\paragraph{What the integral presupposes.}
We use atomic units; $\alpha$ is the fine-structure constant. Two atoms in $S$ ground states, with fixed nuclei a distance $R$ apart along $z$ and no overlap, couple to the field through their electric dipoles. Their Casimir--Polder energy is
\begin{equation}
V=-\frac{1}{\pi R^6}\int_0^\infty a_A(i\omega)\,a_B(i\omega)\,P(\alpha\omega R)\,d\omega ,
\end{equation}
where $P(x)=e^{-2x}(3+6x+5x^2+2x^3+x^4)$. The nonrelativistic polarisabilities are $a(i\omega)=\sum_n f_n/(\omega_n^2+\omega^2)$, with excitation energies $\omega_n$ and oscillator strengths $f_n$. By the Thomas--Reiche--Kuhn sum rule, $\omega^2a(i\omega)$ rises monotonically to the electron number $N$.

\paragraph{Where the spin went.}
In triplet Li$_2$ the spin--spin operator $\alpha^2(\mathbf s_A\cdot\mathbf s_B-3s_{Az}s_{Bz})/R^3$ gives $-\alpha^2/(2R^3)$ for projections $\pm1$ and $\alpha^2/R^3$ for projection $0$. We average over the three sublevels, which removes this first-order energy.

\paragraph{Where the Taylor series stops.}
The first two terms of $P=3-x^2+x^4+\dots$ give $V_0=-C_6/R^6$ and $V_2=\alpha^2W_4/R^4$, with
\begin{equation}\label{eq:c6}
C_6=\frac3\pi\int_0^\infty a_Aa_B\,d\omega=\frac32\sum_{mn}\frac{f_mf_n}{\omega_m\omega_n(\omega_m+\omega_n)},
\end{equation}
\begin{equation}\label{eq:w4}
W_4=\frac1\pi\int_0^\infty\omega^2a_Aa_B\,d\omega=\frac12\sum_{mn}\frac{f_mf_n}{\omega_m+\omega_n},
\end{equation}
where $m$ belongs to $A$ and $n$ to $B$. The $x^4$ term would give a divergent integral, because $\omega^4a_Aa_B\to N_AN_B$.

\paragraph{How an odd power of $\alpha$ arises.}
Keep $Q=P-3+x^2$ whole and substitute $\omega=x/(\alpha R)$:
\begin{equation}\label{eq:rest}
V-V_0-V_2=-\frac{\alpha^3}{\pi R^3}\int_0^\infty\frac{Q(x)}{x^4}\,\bigl[\omega^4a_Aa_B\bigr]\,dx .
\end{equation}
Here $Q>0$, since $Q(0)=0$ and $Q'=2x[1-e^{-2x}(1+2x+x^3)]>0$ for $x>0$. As $\alpha R\to0$ the bracket in \eqref{eq:rest} rises to $N_AN_B$, so monotone convergence applies. Three integrations by parts, with vanishing boundary terms, give
\begin{equation}
\int_0^\infty\frac{Q}{x^4}\,dx=\frac16\int_0^\infty e^{-2x}(24-40x+32x^2-8x^3)\,dx=\frac76 .
\end{equation}
Therefore
\begin{equation}\label{eq:result}
V=-\frac{C_6}{R^6}+\frac{\alpha^2W_4}{R^4}+\eta V_3,\qquad V_3=-\frac{7\alpha^3}{6\pi}\frac{N_AN_B}{R^3},
\end{equation}
with $0<\eta<1$ and $\eta\to1$ as $\alpha R\to0$. The small parameters are the products $\alpha\omega_nR$; for excitation energies of order one hartree this means $R\ll1/\alpha$.

\paragraph{Why these are the Breit and Araki--Sucher terms.}
Let $\mathbf p$ and $\mathbf d$ be an atom's summed electron momenta and positions relative to its nucleus. At leading order in $1/R$ the orbit--orbit Breit and Coulomb couplings are
\begin{equation}
\begin{aligned}
H_{oo}&=-\frac{\alpha^2}{2R}(p_{Ax}p_{Bx}+p_{Ay}p_{By}+2p_{Az}p_{Bz}),\\
H_{dd}&=\frac{1}{R^3}(d_{Ax}d_{Bx}+d_{Ay}d_{By}-2d_{Az}d_{Bz}).
\end{aligned}
\end{equation}
With $\langle n|\mathbf p|0\rangle=i\omega_n\langle n|\mathbf d|0\rangle$ and $f_n=2\omega_n|\langle n|d_z|0\rangle|^2$, their second-order cross term is
\begin{equation}
-2\sum_{mn}\frac{\langle0|H_{dd}|mn\rangle\langle mn|H_{oo}|0\rangle}{\omega_m+\omega_n}
=-\frac{\alpha^2}{R^4}\sum_{mn}\frac{(1+1-4)f_mf_n}{4(\omega_m+\omega_n)}=V_2 .
\end{equation}
The Araki--Sucher operator is $-7\alpha^3/(6\pi r_{ij}^3)$ for each pair of separated electrons. Its $N_AN_B$ interatomic pairs, with $r_{ij}\to R$, give $V_3$.

\paragraph{Reading the result backwards.}
The following rounded data, made for this exercise, stand for a calculation on triplet Li$_2$ at $R=20$ bohr that lists the leading long-range term of each order separately. The uncertainties are independent standard errors, $R$ carries none, and $E_h$ is the hartree:
\begin{equation}
\begin{aligned}
V_0&=(-23.1\pm0.1)\ \mu E_h,\\
V_2&=(1.45\pm0.02)\ \mathrm{n}E_h,\\
V_3&=(-0.162\pm0.005)\ \mathrm{n}E_h.
\end{aligned}
\end{equation}
Model each atom by a valence oscillator of assumed strength 1 at $\omega_v$ and a core oscillator with the remaining strength at $\omega_c>\omega_v$. Find $N$, $\omega_v$ and $\omega_c$; the frequencies will be those of this model.

\paragraph{Why the solution is unique.}
Equation \eqref{eq:result} gives $N=(-6\pi R^3V_3/7\alpha^3)^{1/2}$, hence $\delta N/N=\delta V_3/(2V_3)$ and $N=3.00\pm0.05$. We adopt the integer $3$. The other data give $C_6=1478$ and $W_4=4.36$. With $r=\omega_c/\omega_v$, equations \eqref{eq:c6} and \eqref{eq:w4} become $C_6=c(r)/\omega_v^3$ and $W_4=w(r)/\omega_v$, where
\begin{equation}
c=\frac34\left[1+\frac{8}{r(1+r)}+\frac{4}{r^3}\right],\qquad
w=\frac14\left[1+\frac{8}{1+r}+\frac4r\right].
\end{equation}
The frequency scale cancels in $K=W_4^3/C_6=w^3/c$, and
\begin{equation}
D\equiv-\frac{d\ln K}{d\ln r}=\frac{4r(r-1)(9r^4+20r^3+44r^2+44r+27)}{(1+r)(r^2+13r+4)(r^4+r^3+8r^2+4r+4)}
\end{equation}
is positive for $r>1$. Thus $K$ falls monotonically from $27/16$ to $1/48$, and each value between fixes one $r$. The data give $K=0.0559$ and $r=29.8$; then $\omega_v=w/W_4$ and $\omega_c=r\omega_v$.

\paragraph{How the errors carry through.}
Define $s_C=-d\ln c/d\ln r$ and $s_W=-d\ln w/d\ln r$, so that $D=3s_W-s_C$. To first order, the relative data errors $e_k=\delta V_k/V_k$ obey
\begin{equation}
\begin{aligned}
e_0&=-(3-s_C)\,\delta\ln\omega_v-s_C\,\delta\ln\omega_c,\\
e_2&=-(1-s_W)\,\delta\ln\omega_v-s_W\,\delta\ln\omega_c.
\end{aligned}
\end{equation}
This system has determinant $D$, and inversion gives
\begin{equation}
\delta\ln\omega_v=\frac{s_Ce_2-s_We_0}{D},\qquad
\delta\ln\omega_c=\frac{(1-s_W)e_0-(3-s_C)e_2}{D}.
\end{equation}
Here $s_C=0.0174$, $s_W=0.277$ and $D=0.812$. Adding the independent contributions in quadrature,
\begin{equation}
\omega_v=(0.07999\pm0.00012)\,E_h,\qquad
\omega_c=(2.38\pm0.12)\,E_h .
\end{equation}
The uncertainty of $\omega_v$ comes mainly from $V_0$. That of $\omega_c$ comes mainly from the Breit term, whose relative error is magnified 3.7 times.

\paragraph{Why the orders had to be listed separately.}
The inferred model has $\alpha\omega_cR=0.35$, and quadrature of \eqref{eq:rest} gives $\eta=0.72$. Mistaking the whole remainder $V-V_0-V_2$ for $V_3$ would yield $3\sqrt\eta=2.55$ electrons per atom, which falls short of $3$ by 10 times the standard error of $N$.

Compared with $N=3$, which $V_3$ alone returns at every separation, the apparent number $3\sqrt\eta$ from the whole remainder is always too small, as the plot against $R$ shows with $\omega_v$ and $\omega_c$ held at their inferred values. The shortfall, already visible at the marked $R=20$ bohr of the data, grows steadily with distance. Retardation suppresses first the core contribution, on the scale $1/(\alpha\omega_c)=57$ bohr, and then the valence contribution, on the scale $1/(\alpha\omega_v)=1700$ bohr.

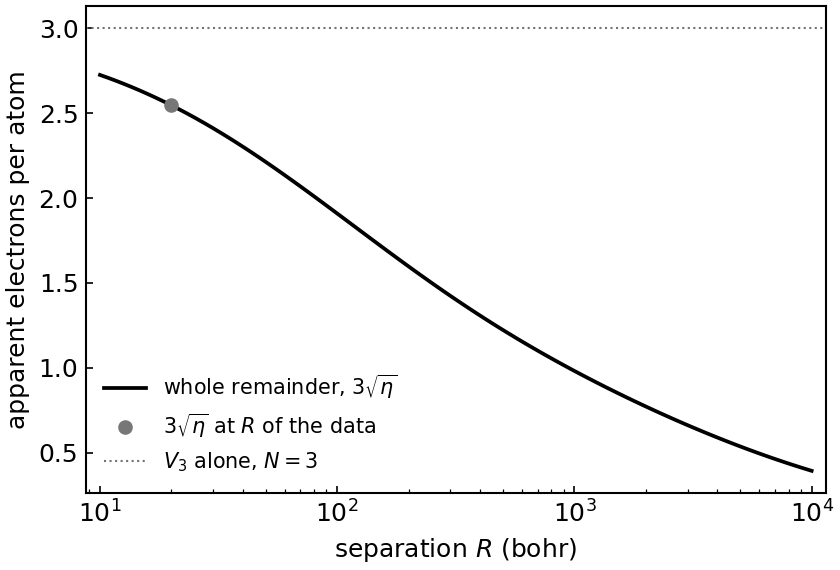

